Dear Ines,

Your two oxidised silicon pillars determine two numbers: the stress-free oxidation rate and the strength of the stress feedback. They also tell us whether the stress-rate loop in our process simulator converges, and how to damp it.

## The readings

Both pillars are at 900 °C and have a silicon core of radius $a=$ 50 nm. They differ in the outer radius $b$ of the oxide. The rate $v$ is the speed at which the silicon surface recedes. The values are made for this exercise and rounded as data are.

| Pillar | $b$ (nm) | $v$ (nm/s) |
|---|---|---|
| A | 55 | 0.00795 |
| B | 100 | 0.00372 |

Each rate has an independent relative standard uncertainty $u=$ 2 percent. I treat the radii and the temperature as known without error.

## From flow to feedback

I take the core as rigid and the oxide as an incompressible Newtonian fluid of viscosity $\eta$ in slow, axisymmetric plane flow, with a stress-free outer surface. One volume of silicon becomes $\Gamma$ volumes of oxide. Oxide leaves the interface at $\Gamma v$ relative to it, while the interface moves inward at $v$. The oxide therefore moves outward at $(\Gamma-1)v$ at $r=a$, and incompressibility gives

$$u_r(r)=\frac{(\Gamma-1)va}{r}.$$

With tension counted positive, the hoop stress exceeds the radial stress by $4\eta(\Gamma-1)va/r^2$. Radial force balance, $d\sigma_{rr}/dr=(\sigma_{\theta\theta}-\sigma_{rr})/r$, integrated from $a$ to $b$, gives the compressive stress on the silicon surface:

$$P=\int_a^b\frac{4\eta(\Gamma-1)va}{r^3}\,dr=\frac{2\eta(\Gamma-1)v}{a}\,\beta,\qquad \beta=1-\frac{a^2}{b^2}.$$

Let this stress slow the interface reaction by the factor $\exp(-PV/k_BT)$, where $V$ is an activation volume. I also take the oxidant concentration at the silicon surface to be the same for both pillars, so that they share one stress-free rate $v_0$. Then

$$v=v_0e^{-sv},\qquad s=S\beta,\qquad S=\frac{2\eta V(\Gamma-1)}{k_BTa}.$$

Multiplying by $s\,e^{sv}$ gives $(sv)e^{sv}=sv_0$. For positive $s$ and $v_0$ this has one positive solution,

$$v=\frac{W(sv_0)}{s},$$

where $W$ is the principal branch of the Lambert function. Below, $W_A$ and $W_B$ denote the values of $sv$ for the two pillars.

## Inverting the readings

The logarithm of the rate law reads $\ln v_0=\ln v_i+S\beta_iv_i$ for $i=A,B$. Subtracting the two equations eliminates $v_0$:

$$S=\frac{\ln(v_A/v_B)}{\beta_Bv_B-\beta_Av_A},\qquad v_0=v_A\,e^{S\beta_Av_A}.$$

Your readings give $S=$ 539 s/nm and $v_0=$ 0.0167 nm/s.

The rates depend on $\eta$, $V$ and $\Gamma$ through the product $\eta V(\Gamma-1)$, so these data cannot separate the three. With an assumed volume ratio $\Gamma=$ 2.2 and an assumed activation volume $V=$ 0.01 nm³, the model's viscosity is

$$\eta=\frac{Sk_BTa}{2V(\Gamma-1)},$$

which is 1.82 × 10¹³ Pa s.

## How your errors carry through

Write $\delta_i=dv_i/v_i$ for the relative errors of the rates. Differentiating the logarithmic equations gives

$$\frac{dv_0}{v_0}=(1+W_i)\delta_i+W_i\frac{dS}{S},\qquad i=A,B.$$

Solving this pair to first order yields

$$\frac{dS}{S}=\frac{(1+W_A)\delta_A-(1+W_B)\delta_B}{W_B-W_A},$$

$$\frac{dv_0}{v_0}=\frac{W_B(1+W_A)\delta_A-W_A(1+W_B)\delta_B}{W_B-W_A}.$$

Since $W_i=S\beta_iv_i$, adding $\delta_i$ to $dS/S$ gives

$$\frac{dW_A}{W_A}=\frac{(1+W_B)(\delta_A-\delta_B)}{W_B-W_A},\qquad \frac{dW_B}{W_B}=\frac{(1+W_A)(\delta_A-\delta_B)}{W_B-W_A}.$$

The denominator is $W_B-W_A=\ln(v_A/v_B)$: two pillars with nearly equal rates would make the inversion ill-conditioned.

For independent errors the two contributions add in quadrature. The relative standard uncertainty is 8.03 percent for $S$ and 8.46 percent for $v_0$. At fixed $\Gamma$ and $V$, $\eta$ inherits that of $S$. The errors of $S$ and $v_0$ are correlated, because both come from the same two readings. For $W_i$ it is therefore best to use the formulas above.

A calibration error common to both rates has $\delta_A=\delta_B$. It shifts $v_0$ and $S$ but cancels in $W_A$ and $W_B$. This holds beyond first order too: multiplying both rates by one factor divides $S$ by that factor and leaves $S\beta_iv_i$ unchanged.

## What this means for the simulator

At fixed geometry, the loop computes the stress from the current rate, updates the rate, and blends old and new with a relaxation factor $w$:

$$v_{n+1}=(1-w)v_n+w\,v_0e^{-sv_n}.$$

At the solution, the derivative of $v_0e^{-sv}$ is $-sv=-W$. A small error is therefore multiplied at each step by

$$m=1-w(1+W).$$

Local geometric convergence means $|m|<1$, hence

$$0<w<\frac{2}{1+W}.$$

Without damping, $w=1$ and $m=-W$. The condition becomes $W<1$, which is $sv_0<e$ because $W$ increases and $W(e)=1$. The choice $w_*=1/(1+W)$ gives $m=0$ and is optimal for the local linear factor. The error $\epsilon_n$ of $sv_n$ then obeys, to leading order,

$$\epsilon_{n+1}=\frac{W}{2(1+W)}\,\epsilon_n^2.$$

For your pillars:

| Quantity | A | B |
|---|---|---|
| $W$ | 0.743 | 1.50 |
| standard uncertainty of $W$ | 0.069 | 0.098 |
| $sv_0$ | 1.56 | 6.75 |
| upper limit of $w$ | 1.15 | 0.799 |
| $w_*$ | 0.574 | 0.400 |

Pillar A lies below $W=1$ and pillar B above it, each by more than three standard uncertainties. The undamped loop thus converges locally for A, while for B its solution repels nearby iterates.

At what outer radius does the undamped loop stop converging locally? The plot shows the upper limit of $w$ and the optimum $w_*$ against $b$, with $a=$ 50 nm, $S=$ 539 s/nm and $v_0=$ 0.0167 nm/s held fixed. Both fall as the oxide thickens, and the upper limit drops below $w=1$ at $b=$ 59.8 nm, between your two pillars.

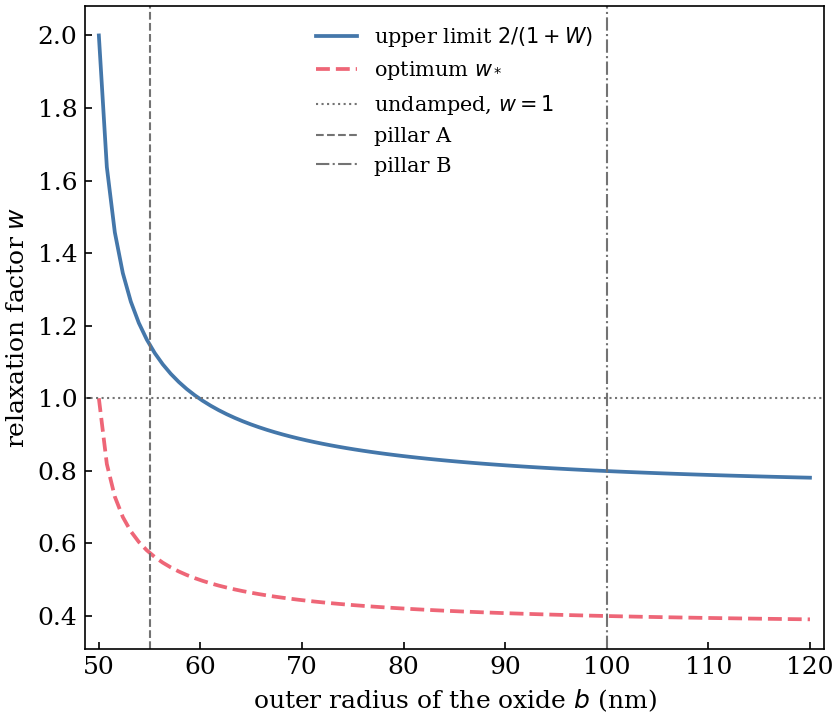

Here is the loop for pillar B, started at $sv=$ 1.4 and run with the inferred parameters:

| Step | $sv$, $w=1$ | $sv$, $w=w_*$ |
|---|---|---|
| 1 | 1.6646 | 1.5057 |
| 2 | 1.2776 | 1.5025 |
| 3 | 1.8813 | 1.5025 |

The distance from $W_B$ grows at each of these steps in the first column and shrinks in the second.

Your measurement error also limits how well we can tune the damping. If we set $w=1/(1+\hat W)$ from an estimate $\hat W$ while the true value is $W$, the error factor becomes

$$m=\frac{\hat W-W}{1+\hat W}.$$

For pillar B, an estimate off by one standard uncertainty gives $|m|=$ 0.039. Your data are therefore precise enough to set the damping: an error of that size leaves the loop locally convergent.